Dear Ingrid,

The iron left inside a columnar silicon grain after a complete gettering anneal fixes one length, the internal capture length. Two readings of the iron still dissolved during that anneal then fix the diffusivity. Below I infer both from a small set of readings and carry the errors through. The readings are made for this exercise and rounded as data are; they stand for iron in small-grain high-performance multicrystalline silicon, and the results belong to the model grain defined here.

\section*{The model grain}

The grain is a circular cylinder of radius $R$ whose ends pass no iron. Let $C(r,t)$ be the dissolved iron concentration and $C_s$ the solubility at the anneal temperature, uniform and constant. The excess is $c=C-C_s$. It starts at the uniform value $c_0$ and diffuses with constant diffusivity $D$. Internal sinks are spread evenly, do not saturate, and capture at the rate $kc$ per unit volume. I define
\begin{equation}
l=\sqrt{D/k},
\label{length}
\end{equation}
so that
\begin{equation}
\frac{\partial c}{\partial t}=\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial c}{\partial r}\right)-\frac{D}{l^2}\,c .
\label{diffusion}
\end{equation}
The grain boundary captures perfectly, which means $c(R,t)=0$ for $t>0$. Neither sink releases iron. Every excess atom therefore ends either inside the grain or at its boundary. The boundary share $S$ is the fraction of this grain's initial excess that ends at the boundary; atoms arriving from the neighbouring grains are not counted in it.

\section*{The final share}

The share needs no time-dependent solution. Let $u(r)=\int_0^\infty c\,dt$. Integrating (\ref{diffusion}) over all times, with $c\to0$ at the end, gives
\begin{equation}
\frac{D}{r}\frac{d}{dr}\left(r\frac{du}{dr}\right)-\frac{D}{l^2}\,u=-c_0 .
\label{integrated}
\end{equation}
A particular solution is the constant $c_0l^2/D$. The homogeneous solution that stays finite on the axis is the modified Bessel function $I_0(r/l)$. The condition $u(R)=0$ sets its coefficient:
\begin{equation}
u(r)=\frac{c_0l^2}{D}\left[1-\frac{I_0(r/l)}{I_0(R/l)}\right].
\label{exposure}
\end{equation}
Per unit length of column, the boundary receives $-2\pi R\,D\,u'(R)$ atoms. Since $I_0'=I_1$, this equals $2\pi R\,c_0\,l\,I_1(R/l)/I_0(R/l)$. Division by the initial content $\pi R^2c_0$ gives, with $x=R/l$,
\begin{equation}
S(x)=\frac{2I_1(x)}{x\,I_0(x)} .
\label{share}
\end{equation}
The diffusivity has dropped out: at fixed $l$, a faster diffuser reaches both kinds of sink sooner by the same factor. The final share thus carries information about $l$ but none about $D$ separately.

\section*{The decay in time}

For $D$ we need a clock. Let $j_n$ be the positive zeros of the Bessel function $J_0$, in ascending order. Each function $J_0(j_nr/R)$ vanishes at the boundary and decays under (\ref{diffusion}) at the rate
\begin{equation}
\lambda_n=D\left(\frac{1}{l^2}+\frac{j_n^2}{R^2}\right).
\label{rates}
\end{equation}
Projecting the uniform start on these functions with weight $r$ gives the coefficients $2c_0/[j_nJ_1(j_n)]$. The average of $J_0(j_nr/R)$ over the cross-section is $2J_1(j_n)/j_n$. The mean excess, divided by its initial value, is therefore
\begin{equation}
m(t)=\sum_{n=1}^{\infty}\frac{4}{j_n^2}\,e^{-\lambda_nt},
\qquad \sum_{n=1}^{\infty}\frac{4}{j_n^2}=m(0)=1 .
\label{mean}
\end{equation}
Of the iron in mode $n$, the fraction $(Dj_n^2/R^2)/\lambda_n$ goes to the boundary. Summing these contributions gives the share a second time:
\begin{equation}
S(x)=\sum_{n=1}^{\infty}\frac{4}{x^2+j_n^2}.
\label{series}
\end{equation}
Every term falls as $x$ grows. Hence $S$ falls strictly, from 1 at $x=0$ towards 0 at large $x$, and each reading between 0 and 1 belongs to one value of $x$. The inversion is unique.

\section*{The readings}

Two grains, A and B, are annealed at 873 K. They have the same $D$ and the same $l$. The share is obtained by subtracting the internally captured fraction from 1, after the excess has gone and before the temperature is changed. Both the captured iron and the initial excess enter as concentrations, so the share reading does not use the radius.

\begin{center}
\begin{tabular}{lcc}
 & grain A & grain B\\
\hline
radius ($\mu$m) & 600 $\pm$ 20 & 1000 $\pm$ 30\\
boundary share & 0.79 $\pm$ 0.02 & 0.62 $\pm$ 0.02
\end{tabular}
\end{center}

In grain A, a signal proportional to the mean dissolved excess reads $Y_1=208$ at $t_1=3600$ s and $Y_2=34$ at $t_2=9000$ s, in arbitrary units. Each signal has a relative standard error of 3\%. The times have no error. All other errors quoted are standard errors, and the errors of different readings are independent.

\section*{The capture length}

Solving (\ref{share}) numerically for each share gives
\begin{equation}
x_A=1.52,\qquad x_B=2.45.
\label{ratios}
\end{equation}
With $l_i=R_i/x_i$, the two grains give
\begin{equation}
l_A=394\ \mu\mathrm{m},\qquad l_B=408\ \mu\mathrm{m}.
\label{twolengths}
\end{equation}

To weigh these values we need the slope of $S$. From $I_0'=I_1$ and $I_1'=I_0-I_1/x$, the ratio $q=I_1/I_0$ obeys $q'=1-q/x-q^2$. Put $q=xS/2$ and differentiate $S=2q/x$. The result is
\begin{equation}
G(x)\equiv-x\frac{dS}{dx}=\frac{x^2S^2}{2}-2(1-S).
\label{sensitivity}
\end{equation}
Since $x=R/l$, $G$ is the change of share per unit change of $\ln l$ at fixed radius. It is positive, because $S$ falls with $x$ term by term in (\ref{series}). To first order in the errors,
\begin{equation}
\delta\ln l_i=\delta\ln R_i+\frac{\delta S_i}{G_i},
\label{lengtherror}
\end{equation}
where $G_i=G(x_i)$. A radius error passes into $l$ with factor 1, while a share error is multiplied by $1/G$. Here $G_A=0.305$ and $G_B=0.393$, so the same share error does less harm in grain B.

Write $\rho_i=\sigma_{R,i}/R_i$ for the relative radius error and $\eta_i=\sigma_S/G_i$ for the part due to the share. Independence gives the variance of $\ln l_i$:
\begin{equation}
v_i=\rho_i^2+\eta_i^2 .
\label{variances}
\end{equation}
The relative errors $\sqrt{v_i}$ are 7.4\% for A and 5.9\% for B. The difference $|\ln(l_A/l_B)|$ is 0.036. Its standard error, $\sqrt{v_A+v_B}$, is 0.094. The difference is smaller than its error, and the two grains are compatible with one common $l$.

I combine them as $\ln l=w_A\ln l_A+w_B\ln l_B$ with $w_A+w_B=1$. The variance $w_A^2v_A+w_B^2v_B$ is least when
\begin{equation}
w_A=\frac{v_B}{v_A+v_B},\qquad
\sigma_{\ln l}^2=\frac{v_Av_B}{v_A+v_B}.
\label{weights}
\end{equation}
The weights are $w_A=0.392$ and $w_B=0.608$, held fixed in what follows. The first inferred parameter is
\begin{equation}
l=(402\pm19)\ \mu\mathrm{m}.
\label{lengthresult}
\end{equation}
Put back into (\ref{share}), this length gives shares of 0.797 for grain A and 0.614 for grain B. Both lie within one standard error of the readings.

\section*{The diffusivity}

When the first mode alone remains, the signal decays with time constant $\tau=1/\lambda_1$. Two signals then give
\begin{equation}
\tau=\frac{t_2-t_1}{\Lambda},\qquad \Lambda=\ln\frac{Y_1}{Y_2}.
\label{tau}
\end{equation}
The unknown scale of the signal cancels. The readings yield $\Lambda=1.81$ and $\tau=49.7$ min. If both signals have relative error $s$, the variance of $\Lambda$ is $2s^2$, and
\begin{equation}
\sigma_{\ln\tau}=\frac{\sqrt2\,s}{\Lambda}.
\label{tauerror}
\end{equation}
This is 2.3\%.

With $j_1=2.4048$, equation (\ref{rates}) becomes
\begin{equation}
D=\frac{1}{\tau}\left(\frac{1}{l^2}+\frac{j_1^2}{R_A^2}\right)^{-1}.
\label{diffusivity}
\end{equation}
Define $f$ as the part of the first mode's decay rate that is due to internal capture:
\begin{equation}
f=\frac{1/l^2}{1/l^2+j_1^2/R_A^2}.
\label{fraction}
\end{equation}
Its value is 0.278. Differentiating the logarithm of (\ref{diffusivity}) gives
\begin{equation}
\delta\ln D=-\delta\ln\tau+2f\,\delta\ln l+2(1-f)\,\delta\ln R_A .
\label{derror}
\end{equation}
The last two terms are not independent, because $l$ was itself inferred partly from $R_A$. Insert $\delta\ln l=w_A\,\delta\ln l_A+w_B\,\delta\ln l_B$ together with (\ref{lengtherror}), and collect the coefficient of each independent error. Then
\begin{equation}
\sigma_{\ln D}^2=\sigma_{\ln\tau}^2
+4\left[(1-f+fw_A)^2\rho_A^2+f^2w_A^2\eta_A^2+f^2w_B^2v_B\right].
\label{dvariance}
\end{equation}
The second inferred parameter is
\begin{equation}
D=(15.1\pm0.98)\ \mu\mathrm{m}^2/\mathrm{s}.
\label{dresult}
\end{equation}
The term with $\rho_A^2$ supplies 73\% of the variance. More than half of it thus comes from the radius of grain A, and an error-free radius would improve $D$ more than error-free signals could.

\section*{The modes left out}

The use of (\ref{tau}) needs a bound on the higher modes at $t_1$. Let $\epsilon(t)$ be their sum in (\ref{mean}) divided by the first term. For $n\ge2$ each rate is at least $\lambda_2$, and the initial weights of these modes add up to $1-4/j_1^2$. Hence
\begin{equation}
\epsilon(t)\le\left(\frac{j_1^2}{4}-1\right)
\exp\left[-\frac{D(j_2^2-j_1^2)t}{R_A^2}\right].
\label{bound}
\end{equation}
The measured $\Lambda$ exceeds $(t_2-t_1)/\tau$ by $\ln[1+\epsilon(t_1)]-\ln[1+\epsilon(t_2)]$. This excess is positive, since $\epsilon$ falls with time, and smaller than $\epsilon(t_1)$. The inferred $\tau$ is therefore too small by a fraction below $\epsilon(t_1)/\Lambda$. With $D$ taken one standard error below its inferred value, the bound on this fraction is 0.76\%, less than half of $\sigma_{\ln\tau}$. I leave $\tau$ uncorrected.

\section*{The capture rate and its correlated error}

The internal capture rate follows from (\ref{length}) as $k=D/l^2$. Its error cannot be found by treating the errors of $D$ and $l$ as independent. From (\ref{derror}),
\begin{equation}
\delta\ln k=-\delta\ln\tau+2(1-f)\left(\delta\ln R_A-\delta\ln l\right).
\label{kerror}
\end{equation}
Since $\delta\ln l$ contains $w_A\,\delta\ln R_A$, part of the radius error cancels and leaves the factor $1-w_A=w_B$:
\begin{equation}
\sigma_{\ln k}^2=\sigma_{\ln\tau}^2+4(1-f)^2
\left[w_B^2\rho_A^2+w_A^2\eta_A^2+w_B^2v_B\right].
\label{kvariance}
\end{equation}
The mean time to internal capture, in the absence of a boundary, is
\begin{equation}
\frac1k=(179\pm13)\ \mathrm{min}.
\label{kresult}
\end{equation}
The relative error is 7.4\%. Adding the variances of $\ln D$ and $2\ln l$ as though they were independent would give 11\%, which is too large. The missing piece is the covariance
\begin{equation}
\mathrm{cov}(\ln D,\ln l)=2f\,\sigma_{\ln l}^2+2(1-f)\,w_A\rho_A^2 ,
\label{covariance}
\end{equation}
which is positive: a reading that makes $l$ too long tends to make $D$ too large. Please keep this covariance with the two parameters when you pass them on. The variance of the logarithm of any product $D^al^b$ is
\begin{equation}
a^2\sigma_{\ln D}^2+b^2\sigma_{\ln l}^2+2ab\,\mathrm{cov}(\ln D,\ln l),
\label{product}
\end{equation}
and $a=1$, $b=-2$ returns (\ref{kvariance}).

\section*{Which grain to measure next}

For a given share error and a given relative radius error, the best grain for finding $l$ is the one with the largest $G$. At small $x$, the first terms of the Bessel series give $S\approx1-x^2/8$ and $G\approx x^2/4$: nearly all the iron reaches the boundary, whatever the exact value of $l$. At large $x$, the expansion $I_1/I_0\approx1-1/(2x)$ gives $G\approx2/x$: the share itself becomes small, and so does its change. The sensitivity vanishes at both ends.

A numerical search between $x=1$ and $x=6$ puts the maximum at $x=2.68$, where $G=0.396$. With the inferred length this means a radius of 1080 $\mu$m. The share expected there is 0.58.

The sensitivity $G$ is plotted against $x=R/l$, with grains A and B marked at their inferred ratios $x_A$ and $x_B$; the curve depends on no other parameter. It rises steeply at small $x$ and falls slowly beyond the maximum, so a grain that is too large loses less sensitivity than one that is too small by the same amount. Grain B already lies close to the maximum.

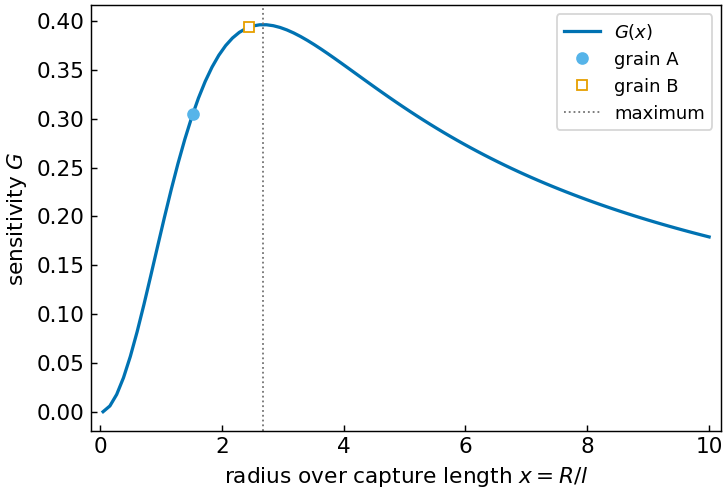

The same length locates the grain in which boundary and interior take equal parts. The equation $S(x)=1/2$ has the root $x=3.33$, so
\begin{equation}
R_{1/2}=(1340\pm62)\ \mu\mathrm{m}.
\label{half}
\end{equation}
Its relative error equals that of $l$, because the root is a pure number. In this model, grains with smaller radii send most of their excess iron to the boundary, and grains with larger radii keep most of it inside.

With best regards,

Tomas